# Composition of SiGe grown from dichlorosilane and germane

The film is Si$_{1-x}$Ge$_x$, with $x$ the atomic fraction of Ge. The gases are dichlorosilane (DCS, SiH$_2$Cl$_2$) and germane (GeH$_4$) in hydrogen. Partial pressures at the growing surface are $p_D$ for DCS and $p_G$ for germane, and $r=p_G/p_D$. The net incorporation rates $R_{Ge}$ and $R_{Si}$ count atoms per unit area and time.

The kinetic model has three premises:

- Ge incorporation is proportional to $p_G$.
- Si incorporation is proportional to $x_s\,p_D$, where $x_s$ is the Ge fraction of the surface layer. Surface Ge thus promotes the incorporation of Si.
- Both rates carry the same free-site factor $\theta^n$, where $\theta>0$ is the fraction of free surface sites and $n$ is the number of sites that an incorporation step needs.

With rate coefficients $k_G$ and $k_S$,

$$R_{Ge}=k_G\,p_G\,\theta^n,\qquad R_{Si}=k_S\,x_s\,p_D\,\theta^n .$$

Both coefficients have the unit of a rate per pressure, so their ratio $K=k_G/k_S$ is dimensionless. At fixed temperature $K$ is taken as constant.

## Problem 1. From rates to composition

The surface layer has $N_s$ atoms per unit area. Each incorporated atom joins this layer and buries one atom of it. The buried atoms have the mean composition of the layer, which means that there is no segregation. Find the equation for $x_s(t)$ and the composition of the film in steady state.

### Solution

Ge atoms enter the layer at the rate $R_{Ge}$. Atoms are buried at the total rate $R_{Ge}+R_{Si}$, and a fraction $x_s$ of them is Ge. The balance of Ge in the layer is therefore

$$N_s\frac{dx_s}{dt}=R_{Ge}-x_s(R_{Ge}+R_{Si})=(1-x_s)R_{Ge}-x_sR_{Si}.$$

In steady state the left side is zero. The buried material is the film, so $x=x_s$, and

$$\frac{x}{1-x}=\frac{R_{Ge}}{R_{Si}}.$$

The composition depends on the ratio of the two rates. A factor that multiplies both rates changes the growth rate and leaves this ratio as it is.

## Problem 2. The composition law

Insert the two rate laws into the steady-state condition. Show that the free-site factor drops out even if $\theta$ itself depends on pressure, temperature and composition.

### Solution

In steady state $x_s=x$, and

$$\frac{x}{1-x}=\frac{k_G\,p_G\,\theta^n}{k_S\,x\,p_D\,\theta^n}=\frac{K r}{x}.$$

Both rates refer to the same surface at the same moment, so $\theta^n$ has one value in numerator and denominator. It cancels whatever that value depends on. Multiplication by $x$ gives

$$\boxed{\frac{x^2}{1-x}=K r}$$

The square has a clear origin. One factor $x$ comes from the definition of composition, the other from the Ge-promoted incorporation of Si. If the Si rate were $k_S\,p_D\,\theta^n$, without the factor $x$, the same steps would give $x/(1-x)=Kr$.

## Problem 3. The physical root and its stability

Write $u=Kr>0$. Solve the law for $x$, show that one root lies between 0 and 1, and show that the surface layer moves towards it. How much material must be deposited for a small deviation to decay?

### Solution

Clearing the denominator gives

$$x^2+ux-u=0 .$$

The product of the two roots is $-u<0$, so one root is positive and one is negative. The positive root is

$$\boxed{x=\frac{\sqrt{u^2+4u}-u}{2}}$$

The polynomial equals $-u<0$ at $x=0$ and $1>0$ at $x=1$. The positive root therefore lies between 0 and 1.

For stability, insert the rate laws into the balance of Problem 1:

$$N_s\frac{dx_s}{dt}=k_S\,p_D\,\theta^n\left[u(1-x_s)-x_s^2\right].$$

The factor in front of the bracket is positive. The bracket decreases with $x_s$ on the interval from 0 to 1 and vanishes at the root $x$. Below the root $x_s$ rises, and above it $x_s$ falls, so the layer moves towards the root from either side.

Now measure progress by the number $m$ of deposited monolayers, defined by $dm=(R_{Ge}+R_{Si})\,dt/N_s$. The free-site factor cancels again:

$$\frac{dx_s}{dm}=\frac{u}{u+x_s}-x_s .$$

The derivative of the right side with respect to $x_s$ is $-u/(u+x_s)^2-1$. At the root, $u/(u+x)=x$, hence $u/(u+x)^2=x^2/u=1-x$. A small deviation $\delta$ obeys

$$\frac{d\delta}{dm}=-(2-x)\,\delta .$$

It decays by a factor $e$ over $1/(2-x)$ monolayers. As $0<x<1$, this is between one half and one monolayer. The steady-state law thus follows a slow change of the gas ratio, provided that $u$ changes little during the deposition of one monolayer.

## Problem 4. Dilute and Ge-rich limits

Find the behaviour of $x$ for small and large $u$. By what factor does the square-root law $x\approx\sqrt{Kr}$ differ from the full solution?

### Solution

For small $u$, take $2\sqrt u$ out of the root:

$$x=\sqrt u\,\sqrt{1+\frac u4}-\frac u2=\sqrt u-\frac u2+\frac{u^{3/2}}{8}+\dots$$

The leading term is $\sqrt{Kr}$. In this limit a fourfold gas ratio doubles the Ge fraction.

For large $u$, write the law as $1-x=x^2/u$. Since $x\to1$,

$$1-x\to\frac1u=\frac{1}{Kr}.$$

The factor between the square-root law and the full solution follows from the law itself. From $u=x^2/(1-x)$,

$$\frac{\sqrt{Kr}}{x}=\frac{1}{\sqrt{1-x}} .$$

This factor exceeds 1, so at a given gas ratio the square-root law overstates the Ge fraction. Used in reverse, to choose the gas ratio for a target $x$, it gives $r=x^2/K$. The full law requires $r=x^2/[K(1-x)]$. The shortcut therefore supplies the fraction $1-x$ of the germane that is needed.

## Problem 5. Sensitivity to gas ratio and temperature

Find the relative change of $x$ for a small relative change of $r$. Then let $K$ follow an Arrhenius law,

$$K=A\exp\left(-\frac{\Delta E}{k_BT}\right),\qquad \Delta E=E_{Ge}-E_{Si},$$

where $E_{Ge}$ and $E_{Si}$ are the activation energies of $k_G$ and $k_S$, and $A$ is constant. Find $dx/dT$ at fixed $r$.

### Solution

The logarithm of the law is $\ln u=2\ln x-\ln(1-x)$. Differentiation gives

$$\frac{d\ln u}{d\ln x}=2+\frac{x}{1-x}=\frac{2-x}{1-x}.$$

At fixed temperature $d\ln u=d\ln r$, so

$$\boxed{\frac{d\ln x}{d\ln r}=\frac{1-x}{2-x}}$$

This exponent is below one half for every $x$ between 0 and 1 and tends to one half as $x\to0$. A relative error in the gas ratio thus reaches the composition with less than half its size, to first order.

At fixed $r$ the change of $u$ comes from $K$, with $d\ln K/dT=\Delta E/(k_BT^2)$. Hence

$$\frac{dx}{dT}=\frac{x(1-x)}{2-x}\,\frac{\Delta E}{k_BT^2}.$$

If $\Delta E<0$, the Si step has the larger activation energy, and the Ge fraction falls as the temperature rises.

## Problem 6. A Si path that needs no surface Ge

According to the rate law used so far, Si incorporation vanishes on a surface without Ge. Add a path that works without Ge:

$$R_{Si}=k_S\,(x_s+\varepsilon)\,p_D\,\theta^n,\qquad \varepsilon>0 .$$

Find the new composition law, its first-order correction for small $\varepsilon$, and the range in which the square-root law survives.

### Solution

The steps of Problem 2 now give

$$\frac{x(x+\varepsilon)}{1-x}=u,\qquad x=\frac{\sqrt{(u+\varepsilon)^2+4u}-(u+\varepsilon)}{2}.$$

For a fixed target $x$, the required gas ratio grows by the factor $(x+\varepsilon)/x=1+\varepsilon/x$. The quadratic law is recovered when $\varepsilon\ll x$.

For a fixed gas ratio, differentiate $x^2+(u+\varepsilon)x-u=0$ with respect to $\varepsilon$:

$$(2x+u+\varepsilon)\frac{dx}{d\varepsilon}+x=0 .$$

At $\varepsilon=0$, with $u=x^2/(1-x)$, this becomes

$$\frac{dx}{d\varepsilon}=-\frac{x}{2x+u}=-\frac{1-x}{2-x}.$$

The extra Si path lowers the Ge fraction, as it should.

When $u\to0$ at fixed $\varepsilon$, the law becomes linear, $x\to u/\varepsilon$. The square-root law requires $u+\varepsilon\ll\sqrt u$, which holds for

$$\varepsilon^2\ll Kr\ll1 .$$

The curve for the extended law falls below the square-root line at both ends and comes closest to it between the two marked values, $Kr=\varepsilon^2$ and $Kr=1$. The plot shows $x$ against $Kr$ on logarithmic axes for an assumed, fixed $\varepsilon$ = 0.01, together with the quadratic law ($\varepsilon=0$) and $\sqrt{Kr}$. At small $Kr$ only the extended law turns to the steeper linear dependence, while at large $Kr$ it and the quadratic law both level off towards $x=1$.

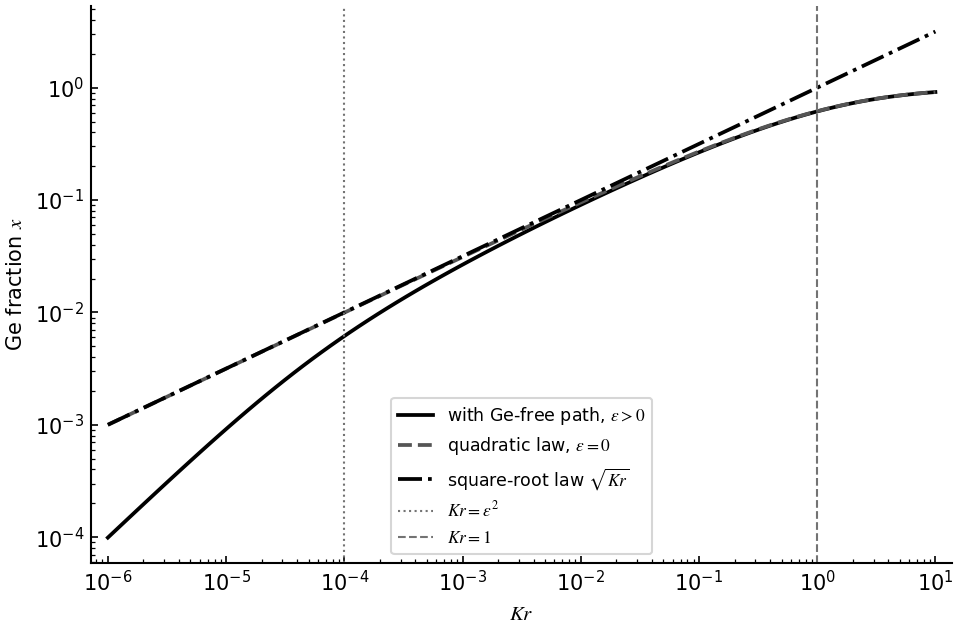

## Problem 7. A recipe for $x$ = 0.2 at 700 °C and 20 Torr

A model reactor runs at 700 °C and a total pressure of 20 Torr. The flows are 20000 sccm of hydrogen and 100 sccm of DCS. The target is $x$ = 0.2. The kinetic ratio at this temperature is assumed to be $K$ = 2.5, and the activation-energy difference is assumed to be $\Delta E$ = −0.3 eV. The gas is an ideal mixture, and its composition at the surface equals that of the inlet.

(a) Find the flow of undiluted germane and the partial pressures.  
(b) Find the composition that results if the flow is chosen by the square-root law.  
(c) Find the effect of 2% more germane and, separately, of a temperature rise of 5 K.  
(d) Find the effect of a Ge-free Si path with an assumed $\varepsilon$ = 0.01.

### Solution

**(a) Flow and pressures.** The law requires $Kr=x^2/(1-x)$ = 0.0500, so $r$ = 0.0200. In an ideal mixture each partial pressure is

$$p_i=P\,\frac{F_i}{F_{H_2}+F_D+F_G},$$

where $P$ is the total pressure and $F_i$ are the flows. Hence $r=F_G/F_D$, and the germane flow is $F_G=rF_D$ = 2 sccm. The partial pressures are $p_D$ = 0.0995 Torr and $p_G$ = 0.00199 Torr.

The total pressure cancels in $r$. With $K$ constant, a change of $P$ at fixed flows scales both partial pressures and leaves the model's composition unchanged.

As a check, the root formula with these two partial pressures returns $x$ = 0.200.

**(b) Square-root shortcut.** Setting $r=x^2/K$ gives a germane flow of 1.60 sccm. Inserted into the full solution, this flow yields $x$ = 0.181, which is below the target.

**(c) Tolerances.** At the target the exponent $(1-x)/(2-x)$ is 0.444. An increase of the germane flow by 2% raises $x$ by 0.00178 to first order.

Since 0 °C corresponds to 273.15 K, the absolute temperature is 973.15 K. The temperature coefficient is $dx/dT$ = −3.27 × 10⁻⁴ per kelvin. With the full Arrhenius factor and the full root, a rise of 5 K gives $x$ = 0.1984.

**(d) Ge-free Si path.** At the flow found in (a), the extended law gives $x$ = 0.1956. To restore the target, the germane flow must be raised by the factor $1+\varepsilon/x$, to 2.10 sccm.

The results for the model reactor are:

| Case | Germane flow (sccm) | $x$ |
|---|---|---|
| Quadratic law | 2 | 0.200 |
| Square-root shortcut | 1.60 | 0.181 |
| Temperature rise of 5 K | 2 | 0.198 |
| Ge-free Si path, flow unchanged | 2 | 0.196 |
| Ge-free Si path, flow corrected | 2.10 | 0.200 |

These numbers rest on the assumed $K$, $\Delta E$ and $\varepsilon$. For another value of $K$, the required gas ratio follows from

$$r=\frac{x^2}{K(1-x)},$$

so the germane flow at fixed DCS flow is inversely proportional to $K$.